# Singlet–triplet splitting and the effective spin Hamiltonian

## Premises

**Lecturer:** We use three premises. First, two electrons move in the field of a fixed point nucleus of charge $Z$ and repel each other by the Coulomb force, with no relativistic terms. In atomic units (energies in hartrees, lengths in Bohr radii, angular momenta in units of $\hbar$) the Hamiltonian is

$$H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac Zr, \tag{1}$$

where $r_{12}=|\mathbf r_1-\mathbf r_2|$. The energy is zero when all three particles are at rest and infinitely far apart.

Second, the state changes sign when the positions and the spins of the electrons are exchanged together.

Third, one electron occupies a spatial orbital $a$ and the other an orbital $b$. The orbitals are normalised, mutually orthogonal and of finite kinetic energy, and they may be complex. We diagonalise $H$ within the space of states that these premises allow.

**Student:** Equation (1) contains no spin operator. I do not see how its eigenvalues can depend on the total spin.

**Lecturer:** The energy depends on the spatial function, and the second premise ties the symmetry of the spatial function to that of the spin function. So we first need the exchange symmetry of each factor.

## Pairing space with spin

**Lecturer:** The third premise allows two spatial products,

$$u=a(\mathbf r_1)\,b(\mathbf r_2),\qquad v=b(\mathbf r_1)\,a(\mathbf r_2).$$

Each is normalised, and $\langle u|v\rangle=\langle a|b\rangle\langle b|a\rangle=0$. Exchanging the positions turns $u$ into $v$ and $v$ into $u$. The combinations

$$\Phi_\pm=\frac{u\pm v}{\sqrt2} \tag{2}$$

are therefore orthonormal, with $\Phi_+$ symmetric and $\Phi_-$ antisymmetric.

Two spins have four product states, ${\uparrow\uparrow}$, ${\uparrow\downarrow}$, ${\downarrow\uparrow}$ and ${\downarrow\downarrow}$, where the first arrow belongs to electron 1. Let $P$ be the operator that exchanges the two spins. It has the eigenvalue $-1$ on

$$\chi_0=\frac{{\uparrow\downarrow}-{\downarrow\uparrow}}{\sqrt2}$$

and the eigenvalue $+1$ on the three functions

$$\chi_{1,1}={\uparrow\uparrow},\qquad \chi_{1,0}=\frac{{\uparrow\downarrow}+{\downarrow\uparrow}}{\sqrt2},\qquad \chi_{1,-1}={\downarrow\downarrow}.$$

**Student:** You have sorted them by exchange symmetry, but your subscripts claim a total spin. Why should a permutation know about angular momentum?

**Lecturer:** Because $P$ can be written with the spin operators. In terms of raising and lowering operators,

$$\mathbf s_1\cdot\mathbf s_2=s_{1z}s_{2z}+\tfrac12\left(s_{1+}s_{2-}+s_{1-}s_{2+}\right).$$

On ${\uparrow\uparrow}$ and ${\downarrow\downarrow}$ the bracket gives zero and the first term gives a factor $\tfrac14$. On ${\uparrow\downarrow}$ the result is $-\tfrac14\,{\uparrow\downarrow}+\tfrac12\,{\downarrow\uparrow}$, and on ${\downarrow\uparrow}$ it is the same with the arrows reversed. Hence $\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2$ leaves the parallel states unchanged and interchanges the two antiparallel ones. That is what $P$ does, and operators that agree on a basis are equal:

$$P=\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2. \tag{3}$$

With $\mathbf S=\mathbf s_1+\mathbf s_2$ and $\mathbf s_1^2=\mathbf s_2^2=\tfrac34$,

$$\mathbf S^2=\tfrac32+2\,\mathbf s_1\cdot\mathbf s_2=1+P.$$

So $P=-1$ means $S(S+1)=0$, the singlet, with $\mathbf s_1\cdot\mathbf s_2=-\tfrac34$. Likewise $P=+1$ means $S(S+1)=2$, the triplet, with $S=1$ and $\mathbf s_1\cdot\mathbf s_2=\tfrac14$.

**Student:** Two spatial functions and four spin functions still make eight states.

**Lecturer:** Each of the eight products is an eigenfunction of the combined exchange, and its eigenvalue is the product of the spatial sign and the spin sign. The second premise keeps the four with eigenvalue $-1$:

$$\Psi_{S=0}=\Phi_+\,\chi_0,\qquad \Psi_{S=1,M_S}=\Phi_-\,\chi_{1,M_S}\quad(M_S=1,0,-1). \tag{4}$$

The symmetric spatial function goes with $S=0$ and the antisymmetric one with $S=1$.

## The two energies

**Lecturer:** Define $E_a=\langle a|h|a\rangle$ and $E_b=\langle b|h|b\rangle$. Because the orbitals are normalised, the one-electron part of $H$ has the expectation value $E_a+E_b$ in both $u$ and $v$. Its cross element is

$$\langle u|h(1)+h(2)|v\rangle=\langle a|h|b\rangle\langle b|a\rangle+\langle a|b\rangle\langle b|h|a\rangle=0.$$

**Student:** You never assumed that $a$ and $b$ are eigenfunctions of $h$, so $\langle a|h|b\rangle$ need not vanish.

**Lecturer:** It need not. Each term also contains the overlap of $a$ and $b$ as a factor, and that overlap is zero. Orthogonality has now been used twice, here and in normalising (2).

The repulsion supplies two integrals. The direct integral is

$$J=\Big\langle u\Big|\frac1{r_{12}}\Big|u\Big\rangle=\iint\frac{|a(\mathbf r_1)|^2\,|b(\mathbf r_2)|^2}{r_{12}}\,d^3r_1\,d^3r_2, \tag{5}$$

and the exchange integral is

$$K=\Big\langle u\Big|\frac1{r_{12}}\Big|v\Big\rangle=\iint\frac{\rho(\mathbf r_1)\,\rho^*(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad \rho=a^*b. \tag{6}$$

Renaming the integration variables interchanges $u$ and $v$ and leaves $r_{12}$ unchanged. Therefore $\langle v|r_{12}^{-1}|v\rangle=J$ and $\langle v|r_{12}^{-1}|u\rangle=K$. The last element is also $K^*$, since the repulsion is Hermitian, so $K$ is real. With the abbreviation $W=E_a+E_b+J$,

$$\langle u|H|u\rangle=\langle v|H|v\rangle=W,\qquad \langle u|H|v\rangle=\langle v|H|u\rangle=K. \tag{7}$$

Inserting (2) gives $\langle\Phi_\pm|H|\Phi_\pm\rangle=W\pm K$. By the pairing (4),

$$E_{S=0}=E_a+E_b+J+K,\qquad E_{S=1}=E_a+E_b+J-K. \tag{8}$$

**Student:** Those are expectation values. You promised a diagonalisation.

**Lecturer:** The four states (4) have mutually orthogonal spin functions, and $H$ does not act on spin. Every off-diagonal element contains the overlap of two different spin functions and vanishes. The matrix is already diagonal, with one eigenvalue $W+K$ and a threefold eigenvalue $W-K$.

## The sign of the exchange integral

**Student:** For the triplet to lie lower you need $K>0$. The integrand of $J$ is nonnegative, but that of $K$ is not. Orthogonality even says that $\rho$ integrates to zero.

**Lecturer:** The sign shows in wave-vector space. Use the Fourier representation of the Coulomb kernel, and define the transform of $\rho$:

$$\frac1{r_{12}}=\frac1{2\pi^2}\int\frac{e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}}{q^2}\,d^3q,\qquad \tilde\rho(\mathbf q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r.$$

In (6) the integral over $\mathbf r_1$ then gives $\tilde\rho$, and the integral over $\mathbf r_2$ gives its complex conjugate:

$$K=\frac1{2\pi^2}\int\frac{|\tilde\rho(\mathbf q)|^2}{q^2}\,d^3q. \tag{9}$$

This integrand is nonnegative. For $K$ to be zero, $\tilde\rho$ must vanish, and by the uniqueness of the Fourier transform so must $a^*b$, almost everywhere. Orthogonality demands much less, namely $\tilde\rho(\mathbf 0)=0$. Thus $K>0$ whenever the two orbitals are both nonzero on a common region of finite volume, and then

$$E_{S=0}-E_{S=1}=2{\mathit K}>0. \tag{10}$$

There is also an upper bound. The difference $J-K$ is the expectation value of the positive function $1/r_{12}$ in the state $\Phi_-$, so $K<J$.

**Student:** Could part of the splitting come from the kinetic energy or the attraction to the nucleus?

**Lecturer:** With the same orbitals in both terms, as the third premise requires, it cannot. The argument that removed the cross element of $h$ applies to the kinetic energy and the nuclear attraction separately, so each has the same expectation value in $\Phi_+$ and $\Phi_-$. The whole difference lies in the repulsion, which is $J+K$ in the singlet and $J-K$ in the triplet.

## The effective spin Hamiltonian

**Lecturer:** The sign in front of $K$ in (8) is minus the eigenvalue of $P$. By (3), both energies are therefore eigenvalues of

$$H_{\rm eff}=E_a+E_b+J-K\left(\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2\right). \tag{11}$$

For the singlet the bracket is $\tfrac12-\tfrac32=-1$, and for the triplet it is $\tfrac12+\tfrac12=1$.

**Student:** That looks like a fit to two numbers. Besides, the electrons are identical, so what is "the spin of electron 1" supposed to mean?

**Lecturer:** We can obtain (11) as a matrix identity, and the construction tells us what the spins mean. To any two-spin function $\chi$ assign the state

$$\Psi[\chi]=\frac{u\,\chi-v\,P\chi}{\sqrt2}. \tag{12}$$

The combined exchange turns $u\chi$ into $vP\chi$ and back, so this state is antisymmetric. For $\chi_0$ and $\chi_{1,M_S}$ it reproduces (4), so the assignment covers the whole allowed space. For a product such as ${\uparrow\downarrow}$ it is the Slater determinant with spin up in orbital $a$ and spin down in orbital $b$.

From $\langle u|v\rangle=0$ and $P^\dagger P=P^2=1$ we get $\langle\Psi[\chi']|\Psi[\chi]\rangle=\langle\chi'|\chi\rangle$, so scalar products are preserved. From (7),

$$\langle\Psi[\chi']|H|\Psi[\chi]\rangle=W\langle\chi'|\chi\rangle-K\langle\chi'|P|\chi\rangle=\langle\chi'|\,W-KP\,|\chi\rangle.$$

Every matrix element of $H$ in the allowed space equals the corresponding element of (11) between spin functions.

In both terms of (12), the first arrow of $\chi$ accompanies orbital $a$ and the second accompanies orbital $b$. The operators that act on $\chi$ are thus the spin in orbital $a$ and the spin in orbital $b$, which we call $\mathbf s_a$ and $\mathbf s_b$. They need no labelling of the electrons. Since $P\,\Psi[\chi]=\Psi[P\chi]$, the scalar product has the same matrix in either reading, and we may write

$$H_{\rm eff}=\left(W-\frac{K}{2}\right)-2{\mathit K}\,\mathbf s_a\cdot\mathbf s_b. \tag{13}$$

**Student:** Now it reads as if the magnetic moments of the electrons pulled each other into line.

**Lecturer:** No magnetic moment occurs in (1). The coefficient $-2{\mathit K}$ comes from the electrostatic integral (6), and $\mathbf s_a\cdot\mathbf s_b$ records which spatial symmetry the second premise has selected.

**Student:** Then I have a problem with the factor of two. The determinant $\Psi[{\uparrow\uparrow}]$ has the energy $W-K$. For $\Psi[{\uparrow\downarrow}]$ the expectation value of $P$ is zero, so the energy is $W$. Turning over one spin costs $K$.

**Lecturer:** The second determinant is not an eigenstate. In the basis ${\uparrow\downarrow}$, ${\downarrow\uparrow}$ the operator $W-KP$ is

$$\begin{pmatrix}W&-K\\-K&W\end{pmatrix}.$$

Its eigenvectors are $\chi_{1,0}$, with $W-K$, and $\chi_0$, with $W+K$. Your state ${\uparrow\downarrow}=(\chi_{1,0}+\chi_0)/\sqrt2$ is half triplet and half singlet, so its mean energy lies midway. The distance between the eigenvalues is twice $K$.

## The 1s3d configuration for general Z

**Student:** The third premise still looks arbitrary. What do the eigenvalues in a four-dimensional space have to do with the spectrum of (1)?

**Lecturer:** Put $\mathbf x=Z\mathbf r$. Then

$$\frac{H}{Z^2}=\sum_{i=1}^2\left(-\frac12\nabla_{x_i}^2-\frac1{x_i}\right)+\frac1Z\,\frac1{x_{12}},$$

so the repulsion is a perturbation with the parameter $1/Z$. The unperturbed orbitals are hydrogenic, with energies $-Z^2/(2n^2)$. For one electron in 1s and one with $n=3$,

$$E_a+E_b=-\frac{Z^2}{2}\left(1+\frac19\right)=-\frac59Z^2. \tag{14}$$

First-order degenerate perturbation theory tells us to diagonalise the repulsion among all the states of this energy. They belong to 1s3s, 1s3p and 1s3d, because two electrons with $n\ge2$ have an energy of at least $-Z^2/4$.

The 1s orbital carries no angular momentum, so the total orbital quantum numbers $L$ and $M_L$ equal the $l$ and $m$ of the outer orbital. The repulsion is unchanged by a common rotation of both positions and does not connect different $L$ or $M_L$. Its matrix therefore falls into four-dimensional blocks, each of the kind we have solved. With hydrogenic orbitals, (8) gives the terms of order $Z^2$ and $Z$ in the expansion of the energy in powers of $1/Z$. For $l=2$ the singlet is the term ${}^1D$ and the triplet is ${}^3D$.

**Student:** There are five values of $m$. You will have to show that they share one $J$ and one $K$.

**Lecturer:** That comes out of the angular integrals. With normalised spherical harmonics, the orbitals are

$$a=Z^{3/2}\,\frac{p_a(x)}{x}\,Y_{00},\qquad b=Z^{3/2}\,\frac{p_b(x)}{x}\,Y_{2m},$$

$$p_a=2x\,e^{-x},\qquad p_b=N x^3e^{-x/3}.$$

The radial integrals follow from $\int_0^\infty x^ke^{-\gamma x}dx=k!/\gamma^{k+1}$ for $\gamma>0$. Normalisation gives $N^{-2}=6!\,(3/2)^7$, that is, $N^2=8/(5\cdot3^9)$.

Let $x$ and $y$ be the scaled radii of the two electrons, with $x_<$ the smaller and $x_>$ the larger. The multipole expansion is

$$\frac1{r_{12}}=Z\sum_{\lambda,\mu}\frac{4\pi}{2\lambda+1}\,\frac{x_<^\lambda}{x_>^{\lambda+1}}\,Y_{\lambda\mu}^*(\hat{\mathbf r}_1)\,Y_{\lambda\mu}(\hat{\mathbf r}_2). \tag{15}$$

In $J$ the density $|a|^2$ is spherical, so the angular integral over $\hat{\mathbf r}_1$ selects $\lambda=0$. The other angular integral is the norm of $Y_{2m}$, which is 1 for every $m$. The integral over the 1s radius gives

$$U(x)=\frac1x\int_0^xp_a^2(y)\,dy+\int_x^\infty\frac{p_a^2(y)}{y}\,dy.$$

The first term is $[1-(1+2x+2x^2)e^{-2x}]/x$ and the second is $(1+2x)e^{-2x}$, so

$$U(x)=\frac1x-\left(1+\frac1x\right)e^{-2x}.$$

Then $J=Z\int_0^\infty p_b^2\,U\,dx$ becomes

$$J=ZN^2\left[5!\left(\tfrac32\right)^6-5!\left(\tfrac38\right)^6-6!\left(\tfrac38\right)^7\right]=\frac Z9\left(1-\frac{13}{2^{14}}\right). \tag{16}$$

In $K$ the angular factor of $\rho$ is $Y_{2m}/\sqrt{4\pi}$. Orthonormality of the harmonics selects $\lambda=2$ and $\mu=m$ in (15), and the angular integrals leave $(1/4\pi)(4\pi/5)=1/5$, again for every $m$. Thus

$$K=\frac Z5\int_0^\infty\!\!\int_0^\infty g(x)\,g(y)\,\frac{x_<^2}{x_>^3}\,dx\,dy, \tag{17}$$

where $g=p_ap_b=2Nx^4e^{-\beta x}$ and $\beta=\tfrac43$. The integrand is symmetric in $x$ and $y$, so we take twice the region $y>x$:

$$K=\frac{8N^2Z}{5}\int_0^\infty x^6e^{-\beta x}\left[\int_x^\infty y\,e^{-\beta y}\,dy\right]dx.$$

The inner integral is $(x/\beta+1/\beta^2)\,e^{-\beta x}$. The outer one then gives

$$K=\frac{8N^2Z}{5\beta^9}\left(\frac{7!}{2^8}+\frac{6!}{2^7}\right)=\frac{3^4}{5\cdot2^{16}}\,Z. \tag{18}$$

It is positive, as (9) requires. Both $J$ and $K$ are proportional to $Z$, so their ratio is the same for every nuclear charge.

**Student:** They come from the same repulsion and the same two orbitals. Why is $K$ so much smaller than $J$?

**Lecturer:** The weights $p_a^2$ and $p_b^2$ in $J$ each integrate to 1, however far apart the orbitals lie. The weight $g$ in $K$ integrates to the overlap of the radial functions,

$$Q=\int_0^\infty g\,dx=\frac{2N\cdot4!}{\beta^5},\qquad Q^2=\frac{3^3}{5\cdot2^9}.$$

This overlap is small because $p_a$ peaks at $x=1$, whereas $p_b$ starts as $x^3$ and peaks at $x=9$. It need not be zero, since the orthogonality of $a$ and $b$ comes from their angular factors. Now $g/Q$ is a positive normalised weight, and (17) takes the form

$$K=Z\cdot\frac15\cdot Q^2\cdot\Big\langle\frac{x_<^2}{x_>^3}\Big\rangle,\qquad \Big\langle\frac{x_<^2}{x_>^3}\Big\rangle=\frac{15}{2^7}, \tag{19}$$

where the value of the mean follows from (18). That mean is close to $J/Z$, which is the mean of $1/x_>$ with the weights $p_a^2$ and $p_b^2$. The suppression comes from the factor $Q^2$ and the angular factor $\tfrac15$.

## A small K beside a spin–orbit term

**Student:** If $K$ nearly vanishes, singlet and triplet are nearly degenerate. A weak term that does act on spin could then mix them, and the first premise has excluded all such terms.

**Lecturer:** We can work this out by extending the first premise. Add to (1) the spin–orbit coupling of each electron in the field of the nucleus, and no further term:

$$H_{\rm so}=\frac{\alpha^2Z}{2}\sum_{i=1}^2\frac{\mathbf l_i\cdot\mathbf s_i}{r_i^3},$$

where $\alpha$ is the fine-structure constant. We diagonalise it together with the repulsion within the unperturbed level (14).

A sum of one-electron operators acts on a determinant by acting on each occupied spin-orbital in turn. The operator $\mathbf l$ annihilates the 1s orbital and preserves the $l$ of the outer one, so 1s3d stays separate from 1s3s and 1s3p. On its twenty states, five values of $m$ times four spin functions,

$$H_{\rm eff}'=W-KP+\zeta\,\mathbf l\cdot\mathbf s_b, \tag{20}$$

$$\zeta=\frac{\alpha^2Z^4}{2}\int_0^\infty\frac{p_b^2}{x^3}\,dx=\frac{\alpha^2Z^4}{2}\,N^2\,3!\left(\tfrac32\right)^4=\frac{\alpha^2Z^4}{10\cdot3^4}. \tag{21}$$

The total angular momentum $\mathbf l+\mathbf S$ commutes with (20). We call its quantum number $j$, since $J$ is taken. The triplet has $j=1,2,3$ and the singlet has $j=2$, so any mixing is confined to the two levels with $j=2$.

For the diagonal elements write $\mathbf s_b=\tfrac12\mathbf S+\tfrac12(\mathbf s_b-\mathbf s_a)$. The second part changes sign under spin exchange and so has no elements between states of equal $S$. The first part gives

$$\langle\mathbf l\cdot\mathbf s_b\rangle=\tfrac12\langle\mathbf l\cdot\mathbf S\rangle=\tfrac14\left[j(j+1)-6-S(S+1)\right].$$

This is $0$ for the singlet, and $-\tfrac32$, $-\tfrac12$ and $1$ for the triplet with $j=1$, $2$ and $3$. The unmixed levels are therefore

$$E_{j=1}=W-K-\tfrac32\zeta,\qquad E_{j=3}=W-K+\zeta. \tag{22}$$

**Student:** My objection concerns the off-diagonal element, which you have not yet calculated.

**Lecturer:** The trace and the determinant fix it. Coupling $l=2$ to the single spin $\mathbf s_b$ gives $j_b=\tfrac52$ or $\tfrac32$, so $\mathbf l\cdot\mathbf s_b=\tfrac12[j_b(j_b+1)-6-\tfrac34]$ has the eigenvalues $1$ and $-\tfrac32$. Its $2\times2$ block with $j=2$ and a fixed projection has the trace $-\tfrac12$, so each eigenvalue occurs once and the determinant is $-\tfrac32$. One diagonal element is zero, so the squared modulus of the off-diagonal element is $\tfrac32$. Choosing the relative phase to make that element positive, we have in the basis ${}^1D_2$, ${}^3D_2$

$$H_{\rm eff}'-W=\begin{pmatrix}K&\sqrt{3/2}\,\zeta\\ \sqrt{3/2}\,\zeta&-K-\tfrac12\zeta\end{pmatrix}.$$

The eigenvalues are

$$E_{j=2}^{\pm}=W-\tfrac14\zeta\pm R,\qquad R=\sqrt{\left(K+\tfrac14\zeta\right)^2+\tfrac32\zeta^2}. \tag{23}$$

The upper eigenvector is $(\cos\theta,\sin\theta)$ with $\cos2\theta=(K+\tfrac14\zeta)/R$. Its triplet weight is

$$w=\sin^2\theta=\frac12\left(1-\frac{K+\tfrac14\zeta}{R}\right). \tag{24}$$

For $\zeta\to0$ we recover $w=0$ and the splitting (10). For $K\to0$ we get $R=\tfrac54\zeta$ and $w=\tfrac25$. The mixing is thus set by the ratio

$$\frac\zeta K=\frac{2^{15}}{3^8}\,\alpha^2Z^3, \tag{25}$$

and $J$ does not enter it, because $J$ shifts all twenty states equally.

## Numerical illustration: the 1s3d terms of Mg¹⁰⁺

**Lecturer:** The two-electron ion $\mathrm{Mg}^{10+}$ has $Z$ = 12. The following values belong to our model, with a fixed point nucleus, hydrogenic orbitals and first-order perturbation theory. Equations (14), (16), (18) and (8) give, without the spin–orbit term:

| Quantity | Value |
|---|---|
| $E_a+E_b$ | -2176.911 eV |
| $J$ | 36.253 eV |
| $K$ | 80.7 meV |
| $E({}^1D)=W+K$ | -2140.577 eV |
| $E({}^3D)=W-K$ | -2140.739 eV |

The triplet lies lower by $2{\mathit K}$ = 161 meV, or 1302 cm⁻¹ in wavenumbers. The coefficient of $\mathbf s_a\cdot\mathbf s_b$ in (13) is minus this energy.

The ratio $K/J$ is 0.00223, and in this sense $K$ nearly vanishes. In (19), the mean of the kernel is 0.117, against $J/Z$ = 0.111 in atomic units, while $Q^2$ is 0.0105 and the angular factor removes a further factor of 5.

**Student:** With so small an exchange integral, do the names singlet and triplet survive the spin–orbit term?

**Lecturer:** Equation (21) gives $\zeta$ = 37.1 meV, so $\zeta/K$ = 0.460. The levels (22) and (23), measured from $W$, are:

| Level, named by its main component | Without $H_{\rm so}$ (meV) | With $H_{\rm so}$ (meV) |
|---|---|---|
| ${}^1D_2$ | 80.7 | 91.5 |
| ${}^3D_3$ | -80.7 | -43.6 |
| ${}^3D_2$ | -80.7 | -110.1 |
| ${}^3D_1$ | -80.7 | -136.4 |

By (24), the upper level has a triplet weight of 5.4 percent, and the lower level with $j=2$ has the same singlet weight. The names therefore still identify the main components, and all three triplet levels remain below the singlet. The separation of the two levels with $j=2$ is $2R$ = 202 meV in the model with the spin–orbit term, and $2{\mathit K}$ = 161 meV with the Coulomb Hamiltonian (1) alone.

Compared with the Coulomb energies $W\pm K$, the 1s3d levels (22) and (23) hardly move at small nuclear charge but spread rapidly as it grows, because $\zeta/K$ rises as $Z^3$. The figure shows them against $Z$, measured from $W$ in units of $K$ and named by their main components. At $Z$ = 12 the three triplet levels still form a group below the singlet, whereas at the largest charges shown ${}^3D_3$ lies closer to ${}^1D_2$ than to the other two.

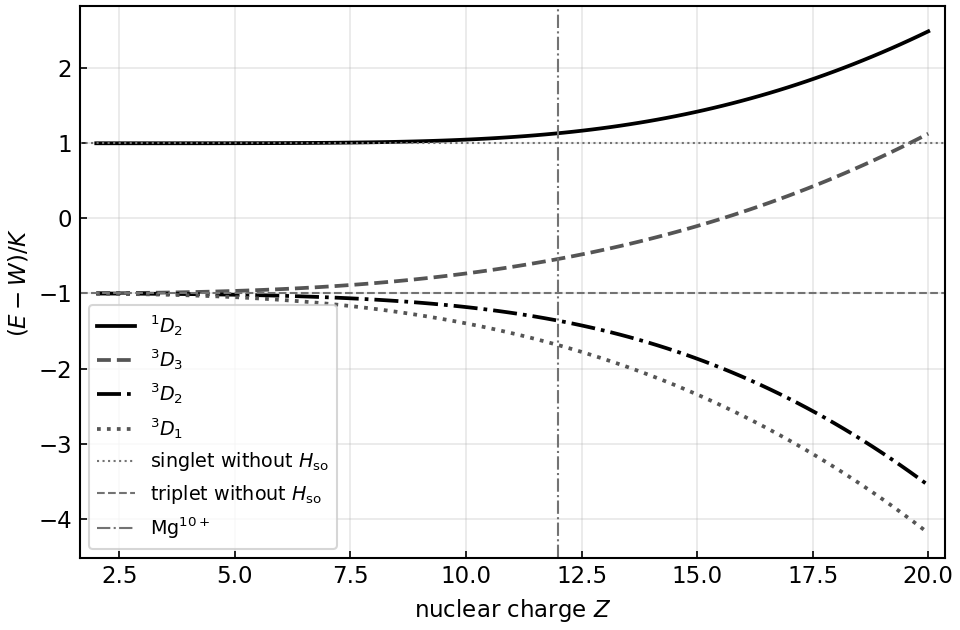

